# Electric dipole decay: from one field mode to a lifetime

## Conventions and premises

I work in SI units, with $e>0$ the elementary charge, $m_e$ the electron mass, $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ and $a_0=\hbar/(\alpha m_ec)$. An atom with its nucleus fixed at the origin starts in an upper state $|u\rangle$ and can reach a lower state $|g\rangle$. The energy difference is $\hbar\omega$, so $\omega$ is an angular frequency. The dipole operator is $\mathbf d=-e\sum_i\mathbf r_i$, summed over the electrons, and I write $\mathbf d_{gu}=\langle g|\mathbf d|u\rangle$. The quantity I want is $A$, the probability per unit time of emitting a photon in this transition.

I adopt three premises.

1. The atom is in free space, and the field starts in its vacuum state.
2. The atom is small compared with $c/\omega$, and I take the coupling in the electric dipole form $H'=-\mathbf d\cdot\mathbf E(0)$.
3. The coupling is weak, $A\ll\omega$. I treat it in lowest order, keep its resonant part (Fermi's golden rule) and count any level shift as part of $\omega$.

## Problem 1. Emission into one mode

*Find the rate at which the atom puts a photon into one plane-wave mode of a periodic box of volume $V$.*

**Solution.** I label a mode by its wave vector $\mathbf k$ and one of two real, orthogonal, transverse unit vectors $\boldsymbol\epsilon_{\mathbf k\sigma}$. Its frequency is $\omega_k=ck$, and its annihilation and creation operators obey $[b,b^\dagger]=1$. The field is

$$\mathbf E(\mathbf r)=i\sum_{\mathbf k\sigma}\mathcal E_k\,\boldsymbol\epsilon_{\mathbf k\sigma}\left(b_{\mathbf k\sigma}e^{i\mathbf k\cdot\mathbf r}-b^\dagger_{\mathbf k\sigma}e^{-i\mathbf k\cdot\mathbf r}\right).$$

In the vacuum each mode contributes $\mathcal E_k^2$ to $\langle\mathbf E^2\rangle$. The mode is a harmonic oscillator, so half of its zero-point energy $\hbar\omega_k/2$ is electric. The condition $\varepsilon_0V\mathcal E_k^2/2=\hbar\omega_k/4$ then gives

$$\mathcal E_k^2=\frac{\hbar\omega_k}{2\varepsilon_0V}.$$

The creation operator connects the initial state to the one-photon state:

$$W=\langle g;1_{\mathbf k\sigma}|H'|u;0\rangle=i\mathcal E_k\,\boldsymbol\epsilon_{\mathbf k\sigma}\cdot\mathbf d_{gu}.$$

With the detuning $\Delta=\omega_k-\omega$, first-order perturbation theory gives the probability of that state at time $t$ as

$$p(t)=\left|-\frac{i}{\hbar}W\int_0^te^{i\Delta t'}dt'\right|^2=\frac{|W|^2}{\hbar^2}\,\frac{4\sin^2(\Delta t/2)}{\Delta^2}.$$

The last factor is a peak at $\Delta=0$ with a width of order $1/t$. Substituting $x=\Delta t/2$, I find its area:

$$2t\int_{-\infty}^{\infty}\frac{\sin^2x}{x^2}\,dx=2\pi t.$$

The golden rule replaces the peak by $2\pi t\,\delta(\Delta)$. This requires $t\gg1/\omega$, so that the peak is narrow on the scale of $\omega$, while first order requires $t\ll1/A$, so that the upper state is not yet depleted. Premise 3 provides such a window of times. Within it the rate per mode is

$$w_{\mathbf k\sigma}=\frac{\pi\omega_k}{\varepsilon_0\hbar V}\,|\boldsymbol\epsilon_{\mathbf k\sigma}\cdot\mathbf d_{gu}|^2\,\delta(\omega_k-\omega).\tag{1}$$

## Problem 2. The sum over modes

*Sum Eq. (1) over polarizations, frequencies and directions, allowing $\mathbf d_{gu}$ to be complex.*

**Solution.** Each allowed wave vector occupies a volume $(2\pi)^3/V$ of $\mathbf k$ space. For a large box I therefore replace

$$\sum_{\mathbf k}\;\to\;\frac{V}{(2\pi c)^3}\int\omega_k^2\,d\omega_k\,d\Omega.$$

The two polarization vectors and the direction $\mathbf n=\mathbf k/k$ form an orthonormal basis, so

$$\sum_\sigma|\boldsymbol\epsilon_{\mathbf k\sigma}\cdot\mathbf d_{gu}|^2=|\mathbf d_{gu}|^2-|\mathbf n\cdot\mathbf d_{gu}|^2.$$

The delta function removes the frequency integral and $V$ cancels. What remains is the rate per solid angle,

$$\frac{dA}{d\Omega}=\frac{\omega^3}{8\pi^2\varepsilon_0\hbar c^3}\left(|\mathbf d_{gu}|^2-|\mathbf n\cdot\mathbf d_{gu}|^2\right).\tag{2}$$

With $\theta$ measured from the $z$ axis, the bracket is $|\mathbf d_{gu}|^2\sin^2\theta$ for a dipole along $\hat{\mathbf z}$. For a dipole along $(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ it is $|\mathbf d_{gu}|^2(1+\cos^2\theta)/2$.

To integrate the general case I use $\int n_in_j\,d\Omega=(4\pi/3)\delta_{ij}$: isotropy makes this tensor proportional to $\delta_{ij}$, and its trace is $4\pi$. The bracket thus integrates to $(8\pi/3)|\mathbf d_{gu}|^2$, and

$$\boxed{A=\frac{\omega^3|\mathbf d_{gu}|^2}{3\pi\varepsilon_0\hbar c^3}}\tag{3}$$

Two powers of $\omega$ come from the density of modes and one from $\mathcal E_k^2$. Writing $\mathbf d_{gu}=-e\,\mathbf r_{gu}$ and eliminating $e^2$ in favour of $\alpha$, I get the equivalent form

$$A=\frac{4\alpha\omega^3}{3c^2}\,|\mathbf r_{gu}|^2.\tag{4}$$

## Problem 3. Degenerate levels and the line strength

*The two levels have angular momenta $J_u$ and $J_g$, and each is degenerate in its projection $M$. Express the rate through a reduced matrix element, and show that it is the same for every state of the upper level.*

**Solution.** I use the spherical components $d_0=d_z$ and $d_{\pm1}=\mp(d_x\pm id_y)/\sqrt2$. The change of components is unitary, so $|\mathbf d_{gu}|^2=\sum_q|\langle g|d_q|u\rangle|^2$. I fix the normalization of the reduced matrix element by writing the Wigner–Eckart theorem with a $3j$ symbol as

$$\langle J_gM_g|d_q|J_uM_u\rangle=(-1)^{J_g-M_g}\begin{pmatrix}J_g&1&J_u\\-M_g&q&M_u\end{pmatrix}\langle g\|d\|u\rangle,\tag{5}$$

and I define the line strength as $S=|\langle g\|d\|u\rangle|^2$.

Different $M_g$ label orthogonal final states, so their rates add. In Eq. (3) I must then replace $|\mathbf d_{gu}|^2$ by the expectation value, in the initial state, of

$$Q=\sum_q d_q^\dagger\,\Pi_g\,d_q,$$

where $\Pi_g$ projects onto the lower level. When $J_g$, 1 and $J_u$ satisfy the triangle condition, the $3j$ symbols obey the orthogonality relation

$$\sum_{M_g,q}\begin{pmatrix}J_g&1&J_u\\-M_g&q&M_u'\end{pmatrix}\begin{pmatrix}J_g&1&J_u\\-M_g&q&M_u\end{pmatrix}=\frac{\delta_{M_u'M_u}}{2J_u+1}.$$

Together with Eq. (5) this gives

$$\langle J_uM_u'|Q|J_uM_u\rangle=\frac{S}{2J_u+1}\,\delta_{M_u'M_u}.\tag{6}$$

Within the upper level $Q$ is a multiple of the identity. Every sublevel, and every superposition of sublevels, therefore decays at the rate

$$\boxed{A=\frac{\omega^3S}{3\pi\varepsilon_0\hbar c^3\,(2J_u+1)}}\tag{7}$$

The trace of Eq. (6) shows that $S$ is the sum of $|\mathbf d_{gu}|^2$ over the sublevels of both levels. The divisor $2J_u+1$ turns that sum into the share of one upper sublevel.

## Problem 4. From the rate to the lifetime

*Find the probability $P(t)$ that the atom is still in the upper level at times comparable with $1/A$, and the mean lifetime.*

**Solution.** Let $\Gamma$ be the sum of Eq. (7) over all lower levels. I add the Markov premise: an emitted photon does not return, and an atom that has not yet emitted keeps the same rate. Each interval $\delta t$ within the window of Problem 1 then removes the fraction $\Gamma\,\delta t$ of the surviving probability. Hence $dP/dt=-\Gamma P$, and $P(t)=e^{-\Gamma t}$ for $P(0)=1$. The emission times have the density $\Gamma e^{-\Gamma t}$, whose mean is

$$\tau=\int_0^\infty t\,\Gamma e^{-\Gamma t}\,dt=\frac1\Gamma.$$

With a single decay channel, $\tau=1/A$.

## Problem 5. The hydrogenic matrix element

*Find $|\mathbf r_{gu}|^2$ for $2p\to1s$, for a nonrelativistic, spinless electron bound to an infinitely heavy point nucleus of charge $Ze$.*

**Solution.** With $a=a_0/Z$, the normalized radial functions are

$$R_{10}=\frac{2}{a^{3/2}}\,e^{-r/a},\qquad R_{21}=\frac{r}{2\sqrt6\,a^{5/2}}\,e^{-r/2a}.$$

Problem 3 lets me choose any upper sublevel, and I take $m_\ell=0$. The elements of $x$ and $y$ vanish on integration over the azimuth. The element of $z=r\cos\theta$ factors into a radial integral $\rho$ and the angular integral

$$\int Y_{00}^*\cos\theta\;Y_{10}\,d\Omega=\frac{\sqrt3}{4\pi}\int\cos^2\theta\,d\Omega=\frac1{\sqrt3}.$$

This step makes no use of the radial functions. For any $p\to s$ transition of one electron in a central potential I thus have

$$|\mathbf r_{gu}|^2=\frac{\rho^2}{3},\qquad\rho=\int_0^\infty R_s(r)\,R_p(r)\,r^3\,dr.\tag{8}$$

For the hydrogenic functions, $\int_0^\infty r^4e^{-\beta r}dr=4!/\beta^5$ with $\beta=3/(2a)$ gives

$$\rho=\frac{4!}{\sqrt6\,a^4}\left(\frac{2a}{3}\right)^5=\frac{2^7\sqrt6}{3^5}\,a,\qquad|\mathbf r_{gu}|^2=\frac{2^{15}}{3^{10}}\,a^2.\tag{9}$$

Numerically, $\rho$ is 1.29 times $a_0/Z$.

## Problem 6. The hydrogenic 2p lifetime

*Obtain the rate in closed form, evaluate it, and check premises 2 and 3.*

**Solution.** The Coulomb energies are $E_n=-Z^2\alpha^2m_ec^2/(2n^2)$. The $2s$ level has the same energy as $2p$ in this model, which leaves $1s$ as the single level below. The frequency and the length scale are

$$\omega=\frac38\,\frac{Z^2\alpha^2m_ec^2}{\hbar},\qquad a=\frac{\hbar}{Z\alpha m_ec}.$$

I insert these and Eq. (9) into Eq. (4):

$$A_{2p}=\frac{4\alpha}{3c^2}\left(\frac{3Z^2\alpha^2m_ec^2}{8\hbar}\right)^3\frac{2^{15}}{3^{10}}\left(\frac{\hbar}{Z\alpha m_ec}\right)^2.$$

The powers of two combine to $2^{2-9+15}=2^8$, and the powers of three to $3^{-1+3-10}=3^{-8}$. The result is

$$\boxed{A_{2p}=\left(\frac23\right)^8\alpha^5Z^4\,\frac{m_ec^2}{\hbar}}\tag{10}$$

The factor $Z^4$ is the product of $Z^6$ from $\omega^3$ and $Z^{-2}$ from the squared dipole.

For $Z=1$ the wavelength $2\pi c/\omega$ is 121.5 nm, the rate is 6.27 × 10⁸ $\mathrm{s^{-1}}$, and the lifetime is $\tau_{\mathrm H}=$ 1.595 ns. For $Z=3$ the lifetime is shorter by the factor $3^4$ and equals 19.7 ps.

The two ratios that the premises require to be small are

$$\frac{\omega a}{c}=\frac38\,Z\alpha,\qquad\frac{A_{2p}}{\omega}=\frac{2^{11}}{3^9}\,Z^2\alpha^3.$$

For $Z=1$ they are 0.00274 and 4.04 × 10⁻⁸. Both are small whenever $Z\alpha\ll1$, which is also the condition for the binding energy to be small compared with $m_ec^2$. This is the range in which I claim Eq. (10), for an infinitely heavy nucleus.

## Problem 7. Adding spin

*A single valence electron makes a transition $P_J\to S_{1/2}$, with $J=1/2$ or $3/2$. Taking the radial functions to be independent of $J$, relate $S$ to $\rho$. Then include a nuclear spin.*

**Solution.** Without spin, Eqs. (6) and (8) say that $Q$ equals $e^2\rho^2/3$ times the identity on the three $p$ orbitals. The dipole operator does not act on spin, and the projector $\Pi_g$ includes both spin states of the $s$ level. So $Q$ is the same multiple of the identity on all six $p$ spin-orbitals. Coupling to states of definite $J$ is a unitary change of basis, which leaves such an operator unchanged. Comparison with Eq. (6) gives $S_J/(2J+1)=e^2\rho^2/3$, that is,

$$S_{J=3/2}=\frac43\,e^2\rho^2,\qquad S_{J=1/2}=\frac23\,e^2\rho^2.\tag{11}$$

The line strengths stand in the ratio 2 to 1, and the divisor in Eq. (7) cancels that ratio. For either $J$, with $\omega$ the frequency of the line in question,

$$A=\frac{4\alpha\omega^3\rho^2}{9c^2}.\tag{12}$$

If I drop the fine-structure splitting, Eq. (10) therefore holds for both $2p_{1/2}$ and $2p_{3/2}$.

The dipole operator does not act on the nuclear spin either, so the same argument applies once more. Provided I treat $J$ as a good quantum number and give all hyperfine components the same $\omega$, each hyperfine state decays at the rate of Eq. (7), summed over the lower hyperfine states.

## Problem 8. A model of the caesium $6P_{3/2}$ level

*I model caesium as one valence electron in a central potential, with an upper level $6P_{3/2}$ and a single decay channel, to $6S_{1/2}$. The model has two assumed parameters: a reduced matrix element of magnitude 6.3 $ea_0$ in the convention of Eq. (5), and a vacuum wavelength $\lambda$ of 850 nm. Find the lifetime, check the premises, and account for the ratio to the hydrogen $2p$ lifetime.*

**Solution.** The angular frequency is $\omega=2\pi c/\lambda=$ 2.22 × 10¹⁵ $\mathrm{s^{-1}}$, and the line strength is $S=$ 39.7 $e^2a_0^2$. The upper level has $2J_u+1=4$, so Eq. (7) becomes

$$A=\frac{\omega^3S}{12\pi\varepsilon_0\hbar c^3},\qquad\tau=\frac{3\varepsilon_0\hbar\lambda^3}{2\pi^2S}.\tag{13}$$

I obtain $A=$ 3.27 × 10⁷ $\mathrm{s^{-1}}$ and $\tau=$ 30.5 ns. Since both inputs are assumed, these values belong to the model. By Eq. (13), a small fractional change in $\lambda$ enters $\tau$ with the factor 3, and one in the reduced matrix element enters with the factor $-2$.

The convention of Eq. (5) is part of the input. A reduced element defined instead as $D'=\langle g\|d\|u\rangle/\sqrt{2J_g+1}$ has the magnitude 4.45 $ea_0$ for the same transition, and then $S=2|D'|^2$. Reading the assumed 6.3 $ea_0$ as $D'$ would double $S$ and halve the lifetime.

Equation (11) gives the radial integral $|\rho|=\sqrt{3S}/(2e)=$ 5.46 $a_0$. Taking this as the size of the model atom, I find $\omega|\rho|/c=$ 0.00213 for premise 2. For premise 3 I find $A/\omega=$ 1.48 × 10⁻⁸. Both ratios are small compared with one, as required.

Equation (12) covers this transition and the hydrogen one alike. With the subscript H marking the $Z=1$ values of Problems 5 and 6,

$$\frac{\tau}{\tau_{\mathrm H}}=\left(\frac{\omega_{\mathrm H}}{\omega}\right)^3\left(\frac{\rho_{\mathrm H}}{\rho}\right)^2.$$

The lower frequency lengthens the lifetime by a factor of 342, and the larger radial integral shortens it by a factor of 17.9. The net factor is 19.1, which takes the 1.595 ns of hydrogen $2p$ to the model's $6P_{3/2}$ lifetime of **30.5 ns**.

Two parallel lines of slope 3 appear when I plot $\tau=1/A$ from Eq. (12) against the wavelength on logarithmic axes, with $|\rho|$ held at 1.29 $a_0$ for hydrogen and at 5.46 $a_0$ for the caesium model. Following the hydrogen line from 121.5 nm to 850 nm raises the lifetime by the factor 342, and the step down to the model's line divides it by 17.9.

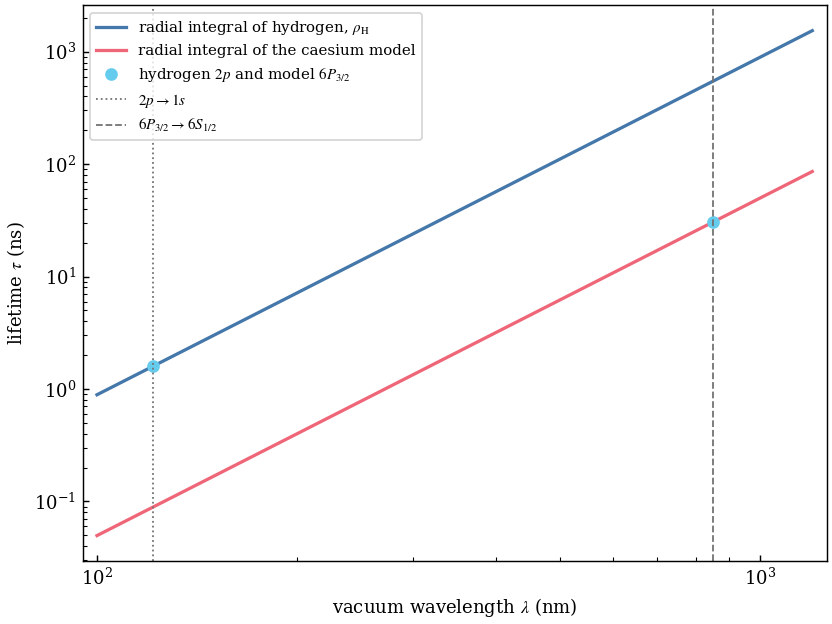

